\section*{Duty-factor boundaries of average, rms and peak current limits}

\textbf{Conventions.} A wire carries a periodic, rectangular, unipolar current of period $T$. The current density is uniform over the cross-section. It equals $J_0>0$ for $0\le t<rT$ and zero for the rest of the period, where $0<r\le 1$ is the duty factor. Three positive limits, independent of $r$ and $T$, must be respected together: $A$ for the time average of the density, $B$ for its root mean square (rms) and $P$ for its peak. They satisfy $A<B<P$. A limit \emph{rules} at a given $r$ if it alone sets the smallest bound on $J_0$.

\subsection*{Problem 1}
Express the average and the rms density through $J_0$ and $r$.

\textbf{Solution.} The density differs from zero for a time $rT$ in each period, so
\begin{equation}
J_{\mathrm{avg}}=\frac1T\int_0^{rT}J_0\,dt=rJ_0 ,
\label{avg}
\end{equation}
\begin{equation}
J_{\mathrm{rms}}=\left(\frac1T\int_0^{rT}J_0^2\,dt\right)^{1/2}=\sqrt r\,J_0 .
\label{rms}
\end{equation}
The period cancels from both results.

\subsection*{Problem 2}
Find the largest peak density $J_{\max}(r)$ that respects all three limits.

\textbf{Solution.} By \eqref{avg} and \eqref{rms} the three requirements are $rJ_0\le A$, $\sqrt r\,J_0\le B$ and $J_0\le P$. Solved for $J_0$, they read $J_0\le A/r$, $J_0\le B/\sqrt r$ and $J_0\le P$. All three hold if and only if $J_0$ does not exceed the smallest bound:
\begin{equation}
J_{\max}(r)=\min\left\{P,\ \frac{B}{\sqrt r},\ \frac{A}{r}\right\}.
\label{min}
\end{equation}

\subsection*{Problem 3}
Find the duty factor at which each pair of bounds in \eqref{min} is equal, and state which bound of the pair is smaller on either side. Show how the three duty factors are related.

\textbf{Solution.} Setting the bounds equal in pairs gives
\begin{equation}
r_1=\left(\frac BP\right)^2,\qquad
r_2=\left(\frac AB\right)^2,\qquad
r_3=\frac AP .
\label{cross}
\end{equation}
Here $r_1$ belongs to rms and peak, $r_2$ to average and rms, and $r_3$ to average and peak. Since $A<B<P$, all three lie between 0 and 1.

The ratios of the bounds fix the order on either side:
\begin{equation}
\frac{B/\sqrt r}{P}=\sqrt{\frac{r_1}{r}},\qquad
\frac{A/r}{B/\sqrt r}=\sqrt{\frac{r_2}{r}},\qquad
\frac{A/r}{P}=\frac{r_3}{r}.
\label{ratios}
\end{equation}
Each ratio falls as $r$ grows and passes through 1 at its crossing. Above $r_1$ the rms bound is therefore smaller than the peak bound. Above $r_2$ the average bound is smaller than the rms bound, and above $r_3$ it is smaller than the peak bound. Below each crossing the order is reversed.

Multiplying the first two expressions in \eqref{cross} gives
\begin{equation}
r_1r_2=\left(\frac AP\right)^2=r_3^2 .
\label{geo}
\end{equation}
Thus $r_3$ is the geometric mean of $r_1$ and $r_2$ and lies between them, or coincides with both.

\subsection*{Problem 4}
Determine which limit rules at each duty factor, (a) for $AP>B^2$ and (b) for $AP\le B^2$.

\textbf{Solution.} The order of the crossings follows from
\begin{equation}
\frac{r_1}{r_2}=\left(\frac{B^2}{AP}\right)^2 .
\label{order}
\end{equation}

(a) If $AP>B^2$, then \eqref{order} and \eqref{geo} give $r_1<r_3<r_2$. There are three intervals.
\begin{itemize}
\item For $r<r_1$, $r$ is also below $r_3$. The peak bound is smaller than both others.
\item For $r_1<r<r_2$, the rms bound is smaller than the peak bound, because $r>r_1$, and smaller than the average bound, because $r<r_2$.
\item For $r>r_2$, $r$ is also above $r_3$. The average bound is smaller than both others.
\end{itemize}
Hence
\begin{equation}
J_{\max}(r)=
\begin{cases}
P, & r\le (B/P)^2,\\
B/\sqrt r, & (B/P)^2\le r\le (A/B)^2,\\
A/r, & r\ge (A/B)^2 .
\end{cases}
\label{three}
\end{equation}
At each boundary the two adjoining expressions agree, so $J_{\max}$ is continuous.

(b) If $AP\le B^2$, the order is $r_2\le r_3\le r_1$. For $r\le r_3$ we also have $r\le r_1$, so neither other bound is below $P$. For $r\ge r_3$ we also have $r\ge r_2$, so neither other bound is below $A/r$. Hence
\begin{equation}
J_{\max}(r)=
\begin{cases}
P, & r\le A/P,\\
A/r, & r\ge A/P .
\end{cases}
\label{two}
\end{equation}
The rms limit rules nowhere, and the single boundary is $A/P$. The condition $AP>B^2$ is thus necessary and sufficient for an interval in which the rms limit rules.

\subsection*{Problem 5}
A wire of thickness $d$ must carry the on-state current $I_0$. Find its smallest permitted width. For case (a), find also the largest permitted average density as a function of $r$.

\textbf{Solution.} With width $w$ the peak density is $J_0=I_0/(wd)$. The requirement $J_0\le J_{\max}(r)$ gives
\begin{equation}
w_{\min}=\frac{I_0}{d\,J_{\max}(r)}
=\frac{I_0}{d}\max\left\{\frac1P,\ \frac{\sqrt r}{B},\ \frac rA\right\}.
\label{width}
\end{equation}
The smallest bound on the density becomes the largest demand on the width.

The largest permitted average density is $rJ_{\max}(r)$. By \eqref{three} it equals $rP$ where the peak limit rules, $B\sqrt r$ where the rms limit rules, and $A$ where the average limit rules. It rises with $r$ up to $r_2$ and stays constant above. For $r\ge r_2$ the charge that a given wire may pass per period is therefore $A\,w\,d\,T$, whatever the duty factor.

\subsection*{Problem 6}
A model power-switch rail is on for 80 percent of each period, so $r=0.8$, and carries no current when off. Its on-state current is $I_0=40\ \mathrm{mA}$ and its thickness is $d=0.5\ \mathrm{\mu m}$. The assumed limits are $A=20$, $B=30$ and $P=100$, all in $\mathrm{mA/\mu m^2}$.

(a) Which limit rules, and what peak density is permitted?
(b) What is the smallest width?
(c) What fractions of the rms and peak limits are used at this width?
(d) The peak limit is lowered to an assumed $P'=40\ \mathrm{mA/\mu m^2}$. What changes?

\textbf{Solution.} (a) First test for an rms interval:
\begin{equation}
AP=2000\ \mathrm{mA^2/\mu m^4}
\;>\;
B^2=900\ \mathrm{mA^2/\mu m^4}.
\end{equation}
Case (a) of Problem 4 applies, with the boundaries
\begin{equation}
r_1=\left(\frac BP\right)^2=0.0900,\qquad
r_2=\left(\frac AB\right)^2=0.444.
\end{equation}
The duty factor 0.8 lies above $r_2$, so the average limit rules. The three bounds confirm this:

\begin{center}
\begin{tabular}{lcc}
Limit & Bound on $J_0$ & Value in $\mathrm{mA/\mu m^2}$\\
\hline
average & $A/r$ & 25.0\\
rms & $B/\sqrt r$ & 33.5\\
peak & $P$ & 100
\end{tabular}
\end{center}

The permitted peak density is
\begin{equation}
J_{\max}=\frac Ar=25.0\ \mathrm{mA/\mu m^2}.
\end{equation}

(b) Equation \eqref{width} gives
\begin{equation}
w_{\min}=\frac{rI_0}{Ad}=3.20\ \mathrm{\mu m}.
\end{equation}

(c) At this width $J_0=A/r$, and the average limit is fully used. The ratios \eqref{ratios} give the fractions used of the other two:
\begin{equation}
\frac{J_{\mathrm{rms}}}{B}=\sqrt{\frac{r_2}{r}}=0.745,\qquad
\frac{J_0}{P}=\frac{r_3}{r}=0.250.
\end{equation}

(d) Now $AP'=800\ \mathrm{mA^2/\mu m^4}$ is smaller than $B^2$, while $A<B<P'$ still holds. Case (b) of Problem 4 applies. The rms interval disappears, and the peak and average limits meet at
\begin{equation}
\frac{A}{P'}=0.500.
\end{equation}
The rail's duty factor lies above this boundary as well. The average limit still rules, and both $J_{\max}$ and $w_{\min}$ keep their values. The fraction of the peak limit in use rises to $J_0/P'=0.625$.

The duty factor $r$ is varied in the plot of $J_{\max}(r)$ for the peak limits $P=100\ \mathrm{mA/\mu m^2}$ and $P'=40\ \mathrm{mA/\mu m^2}$, with $A=20\ \mathrm{mA/\mu m^2}$ and $B=30\ \mathrm{mA/\mu m^2}$ held fixed. With $P$, the curve leaves its plateau at $r_1$, falls as $1/\sqrt r$ up to $r_2$ and as $1/r$ beyond. With $P'$, the plateau passes directly into the $1/r$ branch, and from $r=A/P'$ on the two curves coincide.

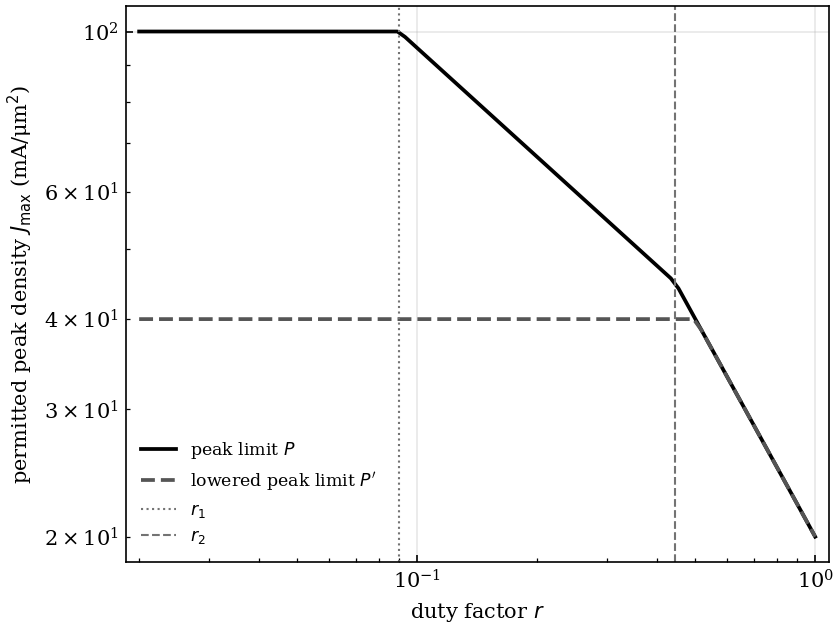

